\section{Principal-value subtraction and the inference of a separable potential}

\subsection{Data and model}

Singlet $s$-wave scattering of an electron by a hydrogen atom is modelled here as a single elastic channel: a particle of mass $m_e$ and energy $\hbar^2k^2/2m_e$ meets a fixed, real, symmetric, non-local potential $V$. Lengths are measured in Bohr radii $a_B$ and wave numbers in $a_B^{-1}$. The phase shift $\delta$, defined modulo $\pi$, is taken between $0$ and $\pi$. The scattering length $a$ and the effective range $r_0$ are defined by
\begin{equation}
y(k)\equiv k\cot\delta=-\frac1a+\frac12 r_0k^2+O(k^4).
\label{eq:ere}
\end{equation}
The following data were made for this exercise and are not measurements on hydrogen:
\begin{equation}
a=5.98\pm0.04,\qquad r_0=2.68\pm0.03,\qquad \delta(k_1)=1.41\pm0.01\ \mathrm{rad},
\label{eq:data}
\end{equation}
with $k_1=0.4$. The errors are independent, with the standard deviations $\sigma_a$, $\sigma_r$ and $\sigma_\delta$ shown.

Let $U(r',r)$ be the $s$-wave kernel of $2m_eV/\hbar^2$, acting with the measure $r^2dr$, and let $U(p',p)$ be its matrix element between the spherical Bessel functions $j_0(p'r')$ and $j_0(pr)$. We assume the rank-one form
\begin{equation}
U(p',p)=-\lambda\,g(p')g(p),\qquad g(p)=\frac{1}{p^2+\beta^2},\qquad \beta>0,
\label{eq:model}
\end{equation}
which is attractive for $\lambda>0$; the unit of $\lambda$ is $a_B^{-3}$. The problem is to infer $\beta$ and $\lambda$ with their errors, to decide whether the potential binds the electron, and to find how errors of a numerical solution of the scattering equation pass into the inferred parameters.

\subsection{The subtracted equation}

The standing-wave Lippmann--Schwinger equation for the $K$ matrix is
\begin{equation}
K(p',p)=U(p',p)+\frac2\pi\,\mathrm P\!\int_0^\infty\frac{q^2\,U(p',q)K(q,p)}{k^2-q^2}\,dq ,
\label{eq:LS}
\end{equation}
where $\mathrm P$ denotes the principal value. The corresponding wave function is
\begin{equation}
\psi(r)=j_0(kr)+\frac2\pi\,\mathrm P\!\int_0^\infty\frac{q^2j_0(qr)K(q,k)}{k^2-q^2}\,dq .
\end{equation}
At large $r$ the pole contributes $-K(k,k)\cos(kr)/r$. Comparison with $(\sin kr+\tan\delta\,\cos kr)/kr$ gives
\begin{equation}
\tan\delta=-kK(k,k),\qquad y=-\frac1{K(k,k)}.
\label{eq:tan}
\end{equation}

To remove the singularity, let the integral end at $Q>k$; the full equation is the case $Q\to\infty$. An antiderivative of $1/(k^2-q^2)$ is $(2k)^{-1}\ln|(k+q)/(k-q)|$. The ends of an excluded interval $(k-\epsilon,k+\epsilon)$ contribute $(2k)^{-1}\ln[(2k-\epsilon)/(2k+\epsilon)]$, which vanishes with $\epsilon$. Hence
\begin{equation}
L\equiv\mathrm P\!\int_0^Q\frac{dq}{k^2-q^2}=\frac1{2k}\ln\frac{Q+k}{Q-k},
\label{eq:L}
\end{equation}
and $L\to0$ as $Q\to\infty$. For a continuously differentiable $f$, adding and subtracting $f(k)$ in the numerator gives
\begin{equation}
\mathrm P\!\int_0^Q\frac{f(q)\,dq}{k^2-q^2}=\int_0^Q\frac{f(q)-f(k)}{k^2-q^2}\,dq+f(k)\,L .
\label{eq:sub}
\end{equation}
The integrand on the right tends to $-f'(k)/2k$ at $q=k$, so an ordinary quadrature rule applies to it.

Take nodes $q_j\neq k$ and weights $w_j$, $j=1,\dots,N$, on $(0,Q)$, and append the on-shell point $q_0=k$. Put $f(q)=q^2U(p',q)K(q,k)$ and let $p'$ run through all $N+1$ points. With $K_i=K(q_i,k)$ and $U_{ij}=U(q_i,q_j)$, Eq.~\eqref{eq:LS} becomes the linear system
\begin{equation}
K_i-\sum_{j=0}^NU_{ij}D_jK_j=U_{i0},\qquad i=0,\dots,N,
\label{eq:system}
\end{equation}
whose weights are
\begin{equation}
D_j=\frac2\pi\,\frac{w_jq_j^2}{k^2-q_j^2}\quad(j\ge1),\qquad
D_0=\frac2\pi k^2\Bigl[L-\sum_{j=1}^N\frac{w_j}{k^2-q_j^2}\Bigr].
\label{eq:weights}
\end{equation}
The phase shift follows from $\tan\delta=-kK_0$.

The effect of an error in the extra weight can be found for any potential for which the system is non-singular and $K_0\ne0$. Replace $D_0$ by $D_0+\eta$ and call the new solution $K_i'$. Moving the added term to the right turns the source into $U_{i0}(1+\eta K_0')$, so that $K_i'=K_i(1+\eta K_0')$. Setting $i=0$ and dividing by $K_0K_0'$, we obtain
\begin{equation}
y'=y+\eta .
\label{eq:shift}
\end{equation}
An error in the on-shell weight thus appears unchanged in $k\cot\delta$.

\subsection{Inversion of the low-energy data}

For the potential \eqref{eq:model}, the form $K(p',p)=\tau g(p')g(p)$ reduces Eq.~\eqref{eq:LS} to $\tau=-\lambda(1+I\tau)$. Therefore
\begin{equation}
y=(k^2+\beta^2)^2\Bigl(\frac1\lambda+I\Bigr),\qquad
I=\frac2\pi\,\mathrm P\!\int_0^\infty\frac{q^2g(q)^2}{k^2-q^2}\,dq .
\label{eq:ysep}
\end{equation}
The integrand has the partial fractions
\begin{equation}
\frac{q^2g(q)^2}{k^2-q^2}=k^2g(k)^2\Bigl[\frac1{k^2-q^2}+g(q)\Bigr]-\beta^2g(k)\,g(q)^2 .
\end{equation}
The pole term drops out by Eq.~\eqref{eq:L}, while $g$ and $g^2$ integrate to $\pi/2\beta$ and $\pi/4\beta^3$. This gives $I=(k^2-\beta^2)/[2\beta(k^2+\beta^2)^2]$ and
\begin{equation}
y=\Bigl(\frac{\beta^4}\lambda-\frac\beta2\Bigr)+\Bigl(\frac{2\beta^2}\lambda+\frac1{2\beta}\Bigr)k^2+\frac{k^4}\lambda .
\label{eq:poly}
\end{equation}
Matching the first two terms to Eq.~\eqref{eq:ere} and eliminating $\lambda$ from the second yields
\begin{equation}
\frac1\lambda=\frac1{2\beta^3}-\frac1{a\beta^4},\qquad r_0\beta^2-3\beta+\frac4a=0 .
\label{eq:match}
\end{equation}
The quadratic has the roots
\begin{equation}
\beta=\frac{3+S}{2r_0},\qquad S=\pm\sqrt{9-\frac{16r_0}a}.
\label{eq:roots}
\end{equation}
For positive $a$ and $r_0$, the model can therefore reproduce the pair if $r_0/a\le9/16$. By Eq.~\eqref{eq:match}, $\lambda$ has the sign of $\beta-2/a$. At $\beta=2/a$ the quadratic takes the value $(4r_0/a-2)/a$, so for $r_0/a<1/2$ this point lies between the roots: one potential is attractive and the other repulsive. The data have $r_0/a=0.448$ and give
\begin{equation}
\begin{aligned}
S>0:&\quad \beta=0.812,\quad \lambda=1.821,\\
S<0:&\quad \beta=0.307,\quad \lambda=-0.659.
\end{aligned}
\label{eq:two}
\end{equation}
The two potentials share $a$ and $r_0$ and differ in the term $k^4/\lambda$ of Eq.~\eqref{eq:poly}. The third datum can distinguish them if that difference exceeds the errors.

At what wave numbers do the two potentials scatter differently? The figure shows $\delta(k)$ from Eq.~\eqref{eq:poly} for both roots, with $a=5.98$ and $r_0=2.68$ held fixed, together with the result of dropping the $k^4$ term. The curves merge at small $k$ and separate as $k$ grows; at $k_1=0.4$ the two potentials differ by 0.13 rad, and the datum lies close to the attractive one.

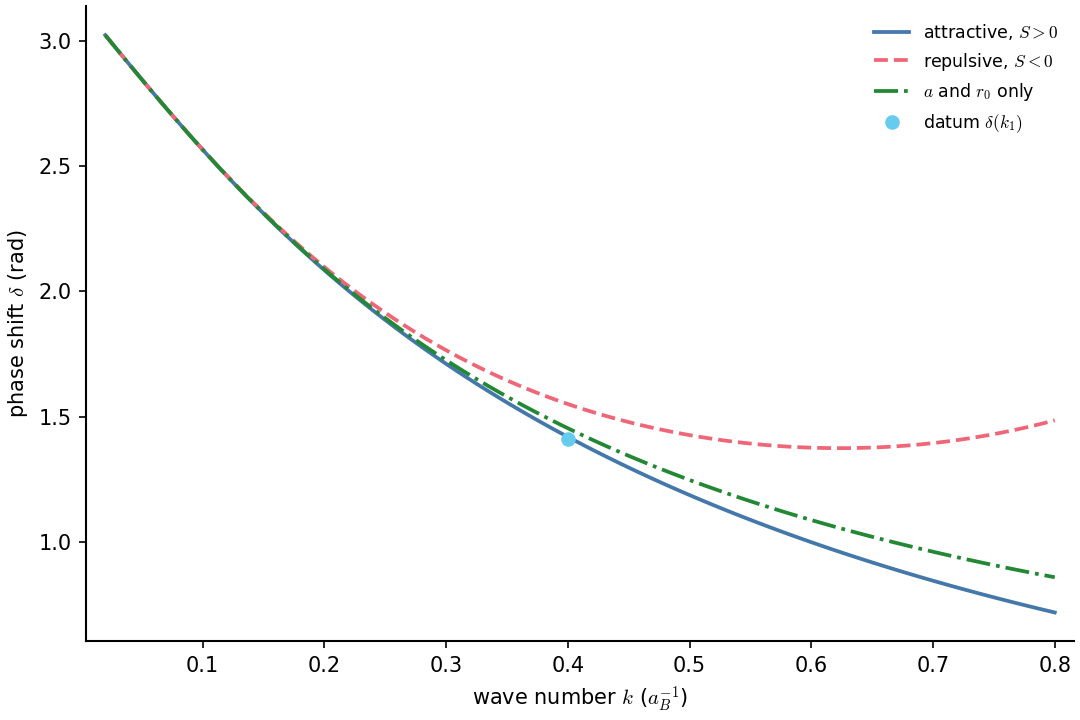

\subsection{Propagation of the errors}

We work to first order in the errors of the data. Since $2r_0\beta-3=S$, the differential of the quadratic in Eq.~\eqref{eq:match} is
\begin{equation}
S\,d\beta=\frac{4\,da}{a^2}-\beta^2dr_0 .
\end{equation}
The same quadratic gives $S=3-8/a\beta$, so the differential of the first relation in Eq.~\eqref{eq:match} is
\begin{equation}
d\Bigl(\frac1\lambda\Bigr)=\frac{da}{a^2\beta^4}-\frac{S\,d\beta}{2\beta^4}
=-\frac{da}{a^2\beta^4}+\frac{dr_0}{2\beta^2}.
\label{eq:dmu}
\end{equation}
Together these read
\begin{equation}
\begin{pmatrix}d\beta\\ d\lambda\end{pmatrix}=J\begin{pmatrix}da\\ dr_0\end{pmatrix},\qquad
J=\begin{pmatrix}\dfrac4{a^2S}&-\dfrac{\beta^2}S\\[2ex] \dfrac{\lambda^2}{a^2\beta^4}&-\dfrac{\lambda^2}{2\beta^2}\end{pmatrix},
\label{eq:J}
\end{equation}
and the covariance matrix of $(\beta,\lambda)$ is $C=J\,\mathrm{diag}(\sigma_a^2,\sigma_r^2)\,J^{\mathsf T}$. As $r_0/a\to9/16$, where the roots merge, the first row of $J$ diverges while the second stays finite.

The predicted phase shift follows from $y=-1/a+r_0k^2/2+k^4/\lambda$. Using Eq.~\eqref{eq:dmu}, its error is
\begin{equation}
d\delta=-\frac{\sin^2\delta}k\,dy,\qquad
dy=\Bigl(1-\frac{k^4}{\beta^4}\Bigr)\frac{da}{a^2}+\frac{k^2}2\Bigl(1+\frac{k^2}{\beta^2}\Bigr)dr_0 .
\label{eq:ddelta}
\end{equation}
The two contributions add in quadrature to a standard deviation $\sigma_p$. The third datum is independent of the prediction, so their difference has the variance $\sigma_\delta^2+\sigma_p^2$. Let $z$ be the datum minus the prediction, divided by the square root of this variance. At $k_1$ we find
\begin{center}
\begin{tabular}{lccc}
\hline
root & predicted $\delta$ (rad) & $\sigma_p$ (rad) & $z$\\
\hline
$S>0$ & $1.419$ & $0.008$ & $-0.7$\\
$S<0$ & $1.550$ & $0.017$ & $-7.1$\\
\hline
\end{tabular}
\end{center}
The attractive potential agrees within one standard deviation. The repulsive one misses by more than five and is rejected. We use the third datum for this choice and keep the parameters as fixed by $a$ and $r_0$:
\begin{equation}
\beta=(0.812\pm0.015)\,a_B^{-1},\qquad
\lambda=(1.821\pm0.076)\,a_B^{-3}.
\label{eq:result}
\end{equation}
The error of $r_0$ supplies 95.1 percent of the variance of $\beta$ and 98.7 percent of that of $\lambda$, and it moves both in the same direction. Their correlation coefficient is $C_{12}/\sqrt{C_{11}C_{22}}=0.994$. As a check of the linearisation, changing $r_0$ by $+\sigma_r$ and $-\sigma_r$ in Eq.~\eqref{eq:roots} changes $\beta$ by $-0.0145$ and $+0.0147$, against $\mp0.0146$ from Eq.~\eqref{eq:J}.

\subsection{The bound state}

A bound state of energy $-\hbar^2\kappa^2/2m_e$, $\kappa>0$, is a solution of the homogeneous form of Eq.~\eqref{eq:LS} with $k^2=-\kappa^2$. That solution is proportional to $g$ and exists if
\begin{equation}
1=\frac{2\lambda}\pi\int_0^\infty\frac{q^2g(q)^2}{q^2+\kappa^2}\,dq=\frac\lambda{2\beta(\beta+\kappa)^2}.
\end{equation}
Thus there is one bound state when $\lambda>2\beta^3$, a condition that the parameters \eqref{eq:result} meet, and
\begin{equation}
\kappa=\sqrt{\frac\lambda{2\beta}}-\beta,\qquad
d\kappa=-\frac{3\beta+\kappa}{2\beta}\,d\beta+\frac{\beta+\kappa}{2\lambda}\,d\lambda .
\end{equation}
If $v$ is the column of the two coefficients in $d\kappa$, the variance of $\kappa$ is $v^{\mathsf T}Cv$. The result is $\kappa=(0.2468\pm0.0037)\,a_B^{-1}$, which gives the model a binding energy of $(0.829\pm0.025)$~eV. The coefficients have opposite signs, so the positively correlated errors of $\beta$ and $\lambda$ largely cancel. Dropping $C_{12}$ would overstate the error of $\kappa$ by a factor of 8.9.

\subsection{Errors of the numerical solution}

A fit that uses the system \eqref{eq:system} in place of the closed form \eqref{eq:poly} inherits the errors of the quadrature and of the cutoff. Consider first $Q=\infty$, with the midpoint rule in the angle $\theta$ defined by $q=s\tan\theta$:
\begin{equation}
\theta_j=\frac{\pi}{2N}\Bigl(j-\frac12\Bigr),\qquad q_j=s\tan\theta_j,\qquad w_j=\frac{\pi s}{2N\cos^2\theta_j}.
\end{equation}
Writing $k=s\tan\phi$, we have
\begin{equation}
\frac{w_j}{k^2-q_j^2}=\frac{\pi\cos^2\phi}{Ns\,(\cos2\theta_j-\cos2\phi)}.
\end{equation}
The numbers $\cos2\theta_j$ are the zeros of the Chebyshev polynomial $T_N$. The sum of $1/(\cos2\theta_j-\cos2\phi)$ is therefore $-T_N'/T_N$ at $\cos2\phi$, which equals $-N\tan(2N\phi)/\sin2\phi$. Hence
\begin{equation}
D_0=k\tan(2N\phi).
\end{equation}
Omitting the subtraction means $\eta=-D_0$ in Eq.~\eqref{eq:shift}. For $0<\phi<\pi/2$ this error does not tend to zero as $N$ grows.

With the scale $s=1.5$ and the inferred parameters, the solution of Eq.~\eqref{eq:system} at $k_1$ gives
\begin{center}
\begin{tabular}{cccc}
\hline
$N$ & $D_0$ & $\delta$ (rad) & $\delta$ with $D_0$ omitted (rad)\\
\hline
2 & $0.6852$ & $1.29379$ & $2.531$\\
4 & $-0.7084$ & $1.41694$ & $0.479$\\
8 & $0.6632$ & $1.41889$ & $2.555$\\
\hline
\end{tabular}
\end{center}
The closed form gives $1.41889$~rad. With the subtraction, the quadrature error is below $\sigma_\delta$ at $N=4$ and below a thousandth of $\sigma_\delta$ at $N=8$.

Now let $Q$ be finite and large compared with $k$ and $\beta$, and let the quadrature be converged. If $L$ is kept in $D_0$, the system yields Eq.~\eqref{eq:ysep} with $I$ replaced by
\begin{equation}
I_Q=I+\frac2\pi\int_Q^\infty\frac{q^2g(q)^2}{q^2-k^2}\,dq=I+\frac2{3\pi Q^3}+O(Q^{-5}).
\end{equation}
The leading correction is independent of $k$, and the fit absorbs it in $1/\lambda$. To this order $\beta$ is unbiased, and the fitted strength is too large by
\begin{equation}
\Delta\lambda=\frac{2\lambda^2}{3\pi Q^3}.
\end{equation}
For $Q=10$ this is $0.00070$, or 0.009 of the standard deviation of $\lambda$.

If the integral is cut off but $L$ is left out, Eq.~\eqref{eq:shift} adds to $y$ the further term
\begin{equation}
\eta=-\frac k\pi\ln\frac{Q+k}{Q-k}=-\frac{2k^2}{\pi Q}+O(k^4).
\label{eq:eta}
\end{equation}
This leaves the computed scattering length unchanged and lowers the computed effective range by $4/\pi Q$, whatever the potential. The fit compensates by selecting a potential whose true effective range is $r_0+4/\pi Q$. To first order in $1/Q$, Eq.~\eqref{eq:J} gives the biases
\begin{equation}
\Delta\beta=-\frac{4\beta^2}{\pi QS},\qquad \Delta\lambda=-\frac{2\lambda^2}{\pi Q\beta^2}.
\end{equation}
For $Q=10$ they are $-0.062$ and $-0.32$, in magnitude 4.1 and 4.2 standard deviations. Inserting the shifted range directly in Eqs.~\eqref{eq:roots} and \eqref{eq:match}, with the $Q^{-3}$ term dropped, gives $\beta=0.752$ and $\lambda=1.53$.

The third datum does not reveal this bias. With the biased parameters, Eqs.~\eqref{eq:poly} and \eqref{eq:eta} together predict $\delta(k_1)=1.412$~rad, within $\sigma_\delta$ of the datum, because the fit has cancelled the $k^2$ term of $\eta$. Without the logarithm, keeping the spurious shift of the effective range below $\sigma_r$ requires $Q>4/\pi\sigma_r=42.4\,a_B^{-1}$. With it, the cutoff $Q=10\,a_B^{-1}$ already biases each parameter by less than a tenth of its standard deviation.